Universal conductance fluctuations of a coherent metal wire

1. Premises and conventions

A disordered wire of length L joins two ideal leads. Each lead has N propagating channels per spin direction at the Fermi energy. Brackets ⟨…⟩ denote the mean over an ensemble of wires with the same dimensions and disorder strength but different arrangements of the scatterers. The quantity sought is the variance of the two-terminal conductance, var(G) = ⟨G²⟩ − ⟨G⟩².

P1. Coherence. The electrons are independent, scatter elastically and keep their phase over the whole wire. The temperature is zero and the response is linear. The wire is then described by a unitary scattering matrix S at the Fermi energy.

P2. Spin. There is no spin-orbit scattering, no magnetic impurity and no spin splitting. Both spin directions have the same S.

P3. Symmetry. With time-reversal symmetry, S is symmetric in a basis of real transverse modes; this case has the index β = 1. In a magnetic field that breaks the symmetry fully, S is a general unitary matrix; this case has β = 2. Write η = 2/β − 1, so that η = 1 with the symmetry and η = 0 without it.

P4. Isotropy. The wire is a series of statistically independent thin slices with identical statistics. The N × N reflection matrix ρ of a slice has a distribution that is unchanged by ρ → vρv′. Here v and v′ are arbitrary unitary matrices for β = 2, and v′ = vᵀ for β = 1. All channels are thus equivalent. This defines the quasi-one-dimensional model, adopted for a wire much longer than it is wide.

P5. Weak slices. A slice of thickness δL has the mean reflection probability per channel ⟨tr ρρ†⟩/N = δL/l. This defines the mean free path l, taken to be the same for both β. Means of four or more factors of ρ or ρ* are of order δL² or smaller.

P6. Diffusive metal. The lengths obey l ≪ L ≪ Nl. The limit N → ∞ is taken first, at fixed L/l, and L/l is then made large.

Let t be the transmission matrix of the wire from left to right, and T_n (n = 1, …, N) the eigenvalues of tt†, with 0 ≤ T_n ≤ 1. Under P1 and P2 the Landauer formula gives

G = G₀ g,  G₀ = 2e²/h,  g = Σ_n T_n.  (1)

The factor 2 counts spin. Abbreviations:

s = L/l,  z = 1 + s,  γ = N + η,  g_k = Σ_n T_n^k,  g₁ = g.

A wire of zero length transmits fully. At s = 0, therefore, every g_k equals N and has no fluctuation.

2. Moments of one slice

Choose v = v′ = exp(iφ/2) times the unit matrix in P4. The distribution of ρ is then unchanged by ρ → exp(iφ)ρ. Every mean with unequal numbers of factors ρ and ρ* therefore vanishes. This removes the first moments, the means ⟨ρ_ij ρ_kl⟩ and all third moments.

The general matrices (β = 2) and the symmetric matrices (β = 1) each carry an irreducible representation of the transformations in P4. By Schur's lemma the covariance is proportional to the identity on that space:

⟨ρ_ij ρ*_kl⟩ = ε (δ_ik δ_jl + η δ_il δ_jk).  (2)

Set k = i, l = j and sum over i and j. This gives ⟨tr ρρ†⟩ = εN(N + η). Comparison with P5 fixes

ε = δs/γ,  δs = δL/l.

An off-diagonal element has mean square ε, and a diagonal element has mean square (1 + η)ε. Time-reversal symmetry thus doubles the probability of reflection into the incident channel relative to that into any other channel.

3. Adding a slice to the wire

Attach a slice at the left end. Let τ be its transmission matrix from left to right, and ρ its reflection matrix for waves arriving from the right. Let r be the reflection matrix of the wire for waves arriving from the left. Unitarity of the two scattering matrices gives

ττ† + ρρ† = 1,  t†t + r†r = 1.

A transmitted wave crosses the slice, makes any number of round trips between wire and slice, and then crosses the wire. By P1 the amplitudes add:

t_new = t (1 + ρr + ρrρr + …) τ = t (1 − ρr)⁻¹ τ.  (3)

Let T be the diagonal matrix of the T_n, and R = 1 − T the diagonal matrix of the R_n = 1 − T_n. The singular value decomposition of r and the relation t†t = 1 − r†r give

r = v′ √R v,  t = u √T v,

with unitary u, v and v′. For β = 1 the matrix r is symmetric, and Takagi's factorisation allows v′ = vᵀ.

Define a = vρv′. The slice is independent of the wire, so by P4 the matrix a has the same distribution as ρ, whatever v and v′ are. In particular a obeys (2). Equation (3) becomes

t_new = u √T (1 − a√R)⁻¹ vτ.

Use vττ†v† = 1 − aa†. Then t_new t_new† = uMu†, where

M = √T (1 − a√R)⁻¹ (1 − aa†) (1 − √R a†)⁻¹ √T.  (4)

The new transmission eigenvalues are the eigenvalues of M. The matrices u, v and v′ have dropped out. The statistics of the new eigenvalues are fixed by the old eigenvalues, so the T_n form a Markov process in s.

4. Change of the transmission eigenvalues

Expand both inverses in (4) as geometric series. Write M = T + W₁ + W₂ + …, with W₁ of first and W₂ of second order in a:

W₁ = √T (a√R + √R a†) √T,

W₂ = √T [−aTa† + (a√R)² + (√R a†)²] √T.

The term −aTa† is the sum of aRa†, from the two inverses, and −aa†, from the middle factor.

Take the T_n distinct for now. Second-order perturbation theory for a Hermitian matrix gives

δT_n = (W₁)_nn + (W₂)_nn + Σ_(m≠n) |(W₁)_nm|²/(T_n − T_m).  (5)

Let ⟨…⟩ₐ be the mean over the new slice at fixed T_n. By section 2 and P5, orders beyond the second contribute terms of order δs² or smaller. These drop out of the rates as δs → 0.

First term of (5). The elements of W₁ are

(W₁)_nm = √(T_n T_m) (a_nm √R_m + √R_n a*_mn).

Their mean is zero.

Second term. The two squares in W₂ contain aa or a*a* and have zero mean. The remaining part gives

⟨(W₂)_nn⟩ₐ = −T_n Σ_m T_m ⟨|a_nm|²⟩ₐ = −ε T_n (g + ηT_n).

Third term. For m ≠ n the cross products a_nm a_mn have zero mean, so

⟨|(W₁)_nm|²⟩ₐ = ε T_n T_m (R_n + R_m) = ε T_n T_m (2 − T_n − T_m).

To add these, split T_n(g + ηT_n) into (1 + η)T_n² and Σ_(m≠n) T_n T_m. Put the latter sum over the denominator T_n − T_m. The numerator then contains (2 − T_n − T_m) − (T_n − T_m) = 2(1 − T_n). Hence

⟨δT_n⟩ₐ = ε [−(1 + η)T_n² + 2 Σ_(m≠n) T_n T_m (1 − T_n)/(T_n − T_m)].  (6)

To order ε, a product of two changes comes from the diagonal elements (W₁)_nn = T_n √R_n (a_nn + a*_nn). By (2), different diagonal elements of a are uncorrelated, and the mean square of a_nn + a*_nn is 2(1 + η)ε. So

⟨δT_n δT_m⟩ₐ = 2(1 + η) ε T_n² (1 − T_n) δ_nm.  (7)

Equations (6) and (7) are the drift and the diffusion of the Markov process.

5. Change of the power sums

Taylor expansion of g_k to second order gives

⟨δg_k⟩ₐ = k Σ_n T_n^(k−1) ⟨δT_n⟩ₐ + ½ k(k − 1) Σ_n T_n^(k−2) ⟨δT_n²⟩ₐ.

Insert (6) and (7). The pair term of (6) produces kε times the double sum

P_k = 2 Σ_(n≠m) T_n^k T_m (1 − T_n)/(T_n − T_m).

Average the summand with its image under n ↔ m:

P_k = Σ_(n≠m) T_n T_m [(T_n^(k−1) − T_m^(k−1)) − (T_n^k − T_m^k)]/(T_n − T_m).

Both differences are divisible by T_n − T_m, because

T_n T_m (T_n^k − T_m^k)/(T_n − T_m) = Σ_(j=1…k) T_n^j T_m^(k+1−j).

Define Q_k = Σ_(j=1…k−1) g_j g_(k−j), with Q₁ = 0. Extend the double sum to all n and m, and subtract the terms with n = m:

P_k = Q_k − (k − 1) g_k − Q_(k+1) + k g_(k+1).

The remaining contributions to ⟨δg_k⟩ₐ/ε are −k(1 + η) g_(k+1), from (6), and k(k − 1)(1 + η)(g_k − g_(k+1)), from (7). Their parts without η cancel the linear terms of kP_k. With the drift F_k defined by ⟨δg_k⟩ₐ = F_k δs,

γF_k = k (Q_k − Q_(k+1)) + ηk [(k − 1) g_k − k g_(k+1)].  (8)

The first three cases are

γF₁ = −g² − ηg₂,  (9)

γF₂ = 2g² − 4g g₂ + η(2g₂ − 4g₃),  (10)

γF₃ = 6g g₂ − 6g g₃ − 3g₂² + η(6g₃ − 9g₄).  (11)

Define the noise strength C_jk by ⟨δg_j δg_k⟩ₐ = C_jk δs. Equation (7) gives

γC_jk = 2(1 + η) jk (g_(j+k) − g_(j+k+1)).  (12)

The denominators T_n − T_m have disappeared. The expansion coefficients of tr M^k in powers of a are continuous in the T_n. Equations (8) to (12) therefore hold for coinciding eigenvalues too, including the starting point s = 0.

6. Equations for the mean and the variance

Average (9) over the wire as well. With V = var(g) and ⟨g²⟩ = ⟨g⟩² + V,

γ d⟨g⟩/ds = −⟨g⟩² − V − η⟨g₂⟩.  (13)

The change of g² is 2g δg + (δg)², so d⟨g²⟩/ds = 2⟨gF₁⟩ + ⟨C₁₁⟩. Subtract d(⟨g⟩²)/ds = 2⟨g⟩⟨F₁⟩:

dV/ds = 2 cov(g, F₁) + ⟨C₁₁⟩,

where cov(X, Y) = ⟨XY⟩ − ⟨X⟩⟨Y⟩. Put Δ = g − ⟨g⟩. Expanding g² = (⟨g⟩ + Δ)² gives cov(g, g²) = 2⟨g⟩V + ⟨Δ³⟩. With (9) and (12),

γ dV/ds = −4⟨g⟩V + 2(1 + η)⟨g₂ − g₃⟩ − 2⟨Δ³⟩ − 2η cov(g, g₂).  (14)

Equations (13) and (14) hold for any N. They involve higher moments, and the limit of many channels closes them.

7. Many channels: the leading order

The ratios g_k/N lie between 0 and 1. By (8) their drift is of order 1. By (12) their noise strength C_jk/N² is of order 1/N². As N → ∞ at fixed s they therefore follow deterministic curves x_k(s). Keep the quadratic terms of (9) to (11) and set γ/N → 1. With a prime for d/ds = d/dz,

x₁′ = −x₁²,

x₂′ = 2x₁² − 4x₁x₂,

x₃′ = 6x₁x₂ − 6x₁x₃ − 3x₂².

The initial values are x_k = 1 at z = 1. The equations can be solved in turn.

First equation. It reads (1/x₁)′ = 1, so

x₁ = 1/z.  (15)

Second equation. The integrating factor is z⁴, and (z⁴x₂)′ = 2z². Integration from z = 1 gives

x₂ = 2/(3z) + 1/(3z⁴).  (16)

Third equation. The integrating factor is z⁶, and

(z⁶x₃)′ = 6z⁵x₂ − 3z⁶x₂² = (8/3)z⁴ + (2/3)z − 1/(3z²).

Integration gives z⁶x₃ = (8/15)z⁵ + z²/3 + 1/(3z) + constant. The initial value fixes the constant as −1/5. So

x₃ = 8/(15z) + 1/(3z⁴) − 1/(5z⁶) + 1/(3z⁷).  (17)

The source term of (14) needs the difference of (16) and (17):

x₂ − x₃ = 2/(15z) − 1/(3z⁷) + 1/(5z⁶).  (18)

8. Size of the deviations

Write g_k = N x_k + ξ_k, with ξ_k = 0 at s = 0. Insert this in (8) and (12), and keep the terms of order N⁰. The ξ_k then obey linear equations with noise. These have three properties.

(a) The system is triangular. Q_k and Q_(k+1) contain no power sum beyond g_k, so the drift of ξ_k contains no ξ_j with j > k.

(b) Each ξ_k is damped. The coefficient of ξ_k in its own drift is −2kx₁ = −2k/z.

(c) Every other coefficient, every source and every noise strength is bounded by a constant times 1/z. This follows from 0 ≤ x_k ≤ x₁ = 1/z, which holds because 0 ≤ T_n ≤ 1.

Take ln z as the independent variable. The damping rates become the constants 2k, and all other coefficients stay bounded. By induction on k, the moments of the ξ_k are of order 1 and remain bounded as z grows.

It follows that V, ⟨Δ³⟩ and cov(g, g₂) are at most of order 1, while ⟨g⟩ and ⟨g₂ − g₃⟩ are of order N/z for large z. The last two terms of (14) are thus smaller than the first two by a factor of order z/N or less. Replacing ⟨g_k⟩ by N x_k in the first two terms makes a relative change of the same order. The expansion parameter is z/N, which is small under the condition L ≪ Nl of P6.

9. Mean conductance

Put ⟨g⟩ = N x₁ + w in (13), and use 1/γ = 1/N − η/N² + …. The terms of order N reproduce x₁′ = −x₁². The terms of order 1 give

w′ = −2w/z + η(x₁² − x₂).

With (15) and (16), (z²w)′ = η[1 − (2/3)z − 1/(3z²)]. Integration from w = 0 at z = 1 gives z²w = −η(z − 1)³/(3z). Hence

⟨g⟩ = N/(1 + s) − (η/3) s³/(1 + s)³.  (19)

The first term corresponds to the resistance (1 + L/l)/(G₀N). This is a contact resistance in series with an ohmic resistance proportional to L. For a cross-section A the ohmic part defines the conductivity

σ = G₀Nl/A.  (20)

The second term of (19) is the weak-localisation correction. For s ≫ 1 it tends to −1/3 with time-reversal symmetry, and it is zero without. By (19), the condition L ≪ Nl means ⟨g⟩ ≫ 1.

10. Variance

Divide (14) by γ and let N → ∞, using section 8. With 1 + η = 2/β,

V′ = −(4/z)V + (4/β)(x₂ − x₃).  (21)

The first term damps a deviation: by (9), a wire with more than the mean conductance loses conductance faster when a slice is added. The second term is the noise supplied by the new slice.

Multiply by the integrating factor z⁴ and insert (18):

(z⁴V)′ = (4/β) [(2/15)z³ + 1/(5z²) − 1/(3z³)].

Integrate from z = 1, where V = 0:

z⁴V = (4/β) [z⁴/30 − 1/(5z) + 1/(6z²)].

The bracket vanishes at z = 1, since 1/30 − 1/5 + 1/6 = 0, so no constant is to be added. Divide by z⁴ and return to s:

V = (2/(15β)) [1 − 6/z⁵ + 5/z⁶] = (2/(15β)) [1 − (1 + 6s)/(1 + s)⁶].  (22)

The bracket differs from 1 by less than 6/(1 + s)⁵. It tends to 1 under the condition l ≪ L of P6. By (1), var(G) = G₀²V. Under P1 to P6 the result is

var(G) = (2/(15β)) (2e²/h)².  (23)

With time-reversal symmetry (β = 1): var(G) = (2/15)(2e²/h)².

With the symmetry broken by a magnetic field (β = 2): var(G) = (1/15)(2e²/h)².

The variance V = var(G)/G₀² of (22), which holds for N → ∞, is plotted against s = L/l for both symmetry classes. It rises from zero for a short wire and levels off at the values 2/15 and 1/15 of (23), with the curve for β = 2 at half the height of that for β = 1 throughout. The dependence on length is lost within a few mean free paths: at L = 2l both curves are only 1.8 % below their limits.

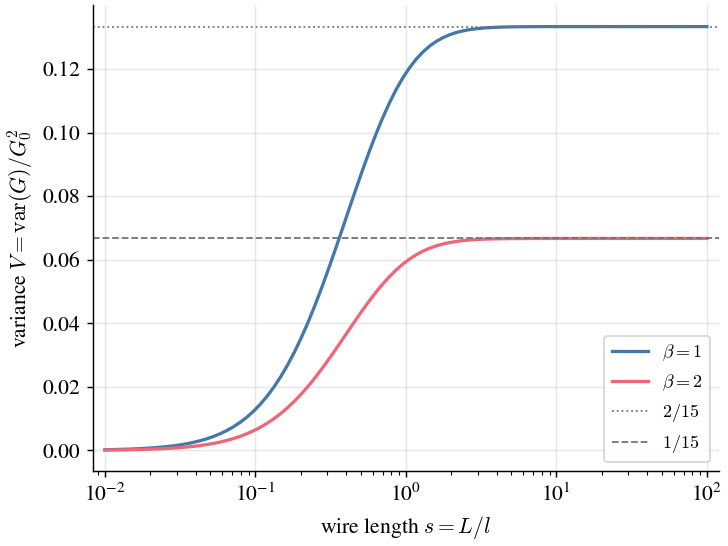

Three consequences follow.

(a) Equation (23) contains neither N nor l nor L. In this sense the fluctuations are universal within P1 to P6. The cancellation can be read from (21). At large z the damping rate is 4/z and the source is 8/(15βz). Both fall as 1/z, and their ratio is 2/(15β).

(b) The field halves the variance through the source term. The curves x_k and the damping rate do not depend on β. The noise (7) is proportional to the mean square (1 + η)ε of a diagonal reflection amplitude, which is halved when η goes from 1 to 0 at large N.

(c) The root-mean-square fluctuation δG = √var(G) is fixed, while ⟨G⟩ ≈ G₀Nl/L. The relative fluctuation δG/⟨G⟩ ≈ √(2/(15β)) L/(Nl) therefore grows in proportion to the length.

11. Numerical illustration

A Cu wire at the temperature T_e = 0.1 K has the mean resistance R_w = 100 Ω in zero field. It is shorter than its phase length and is treated as fully coherent. P2 to P5 are taken to apply.

To first order in Δ/⟨g⟩ the resistance of one wire is 1/G = (1 − Δ/⟨g⟩)/⟨G⟩. To this order the mean resistance is 1/⟨G⟩, and the root-mean-square resistance fluctuation is δR = δG/⟨G⟩². With G₀ = 7.75 × 10⁻⁵ S,

⟨g⟩ = 1/(G₀R_w) = 129.1.

The expansion parameter of section 8 is thus about 1/⟨g⟩ = 0.0077.

Length. Represent the wire by a free-electron model with three assumed parameters: a Fermi wave number k_F = 14 nm⁻¹, a square cross-section of side 10 nm, and l = 10 nm. The channel number, length and energy scale below are the model's, not measured properties of copper.

Counting the transverse states inside a circle of radius k_F gives N = k_F²A/(4π) = 1560. Solving (19) with η = 1 gives s = 11.1, so L = 111 nm. This is more than ten times both l and the width, and less than one hundredth of Nl = 1.56 × 10⁴ nm, in line with P4 and P6. The bracket in (22) differs from 1 by 2.2 × 10⁻⁵.

Temperature. The free-electron density of states for both spins is ν = m k_F/(π²ħ²), with m the electron mass. The Einstein relation σ = e²νD and (20) give the diffusion constant

D = (1/4) ħk_F l/m = 40.5 cm²/s.

An energy shift ΔE changes the phase of a path by ΔE/ħ times its duration, and diffusion along the wire takes a time of order L²/D. The zero-temperature premise in P1 is accordingly taken to mean k_B T_e ≪ ħD/L². Here k_B T_e = 0.00862 meV and ħD/L² = 0.218 meV. Their ratio is 0.040, below one twentieth, and (23) is applied.

Zero field (β = 1):

δG = √(2/15) G₀ = 0.730 e²/h = 2.83 × 10⁻⁵ S,

δG/⟨G⟩ = 0.283 %,  δR = 0.283 Ω.

Time-reversal symmetry broken, without spin splitting (β = 2): by (19) the mean rises to ⟨g⟩ = 129.3, and

δG = √(1/15) G₀ = 0.516 e²/h = 2.00 × 10⁻⁵ S,

δG/⟨G⟩ = 0.200 %,  δR = 0.199 Ω.

Wires of this ensemble thus scatter about their mean resistance by 0.28 Ω in zero field and by 0.20 Ω in the field.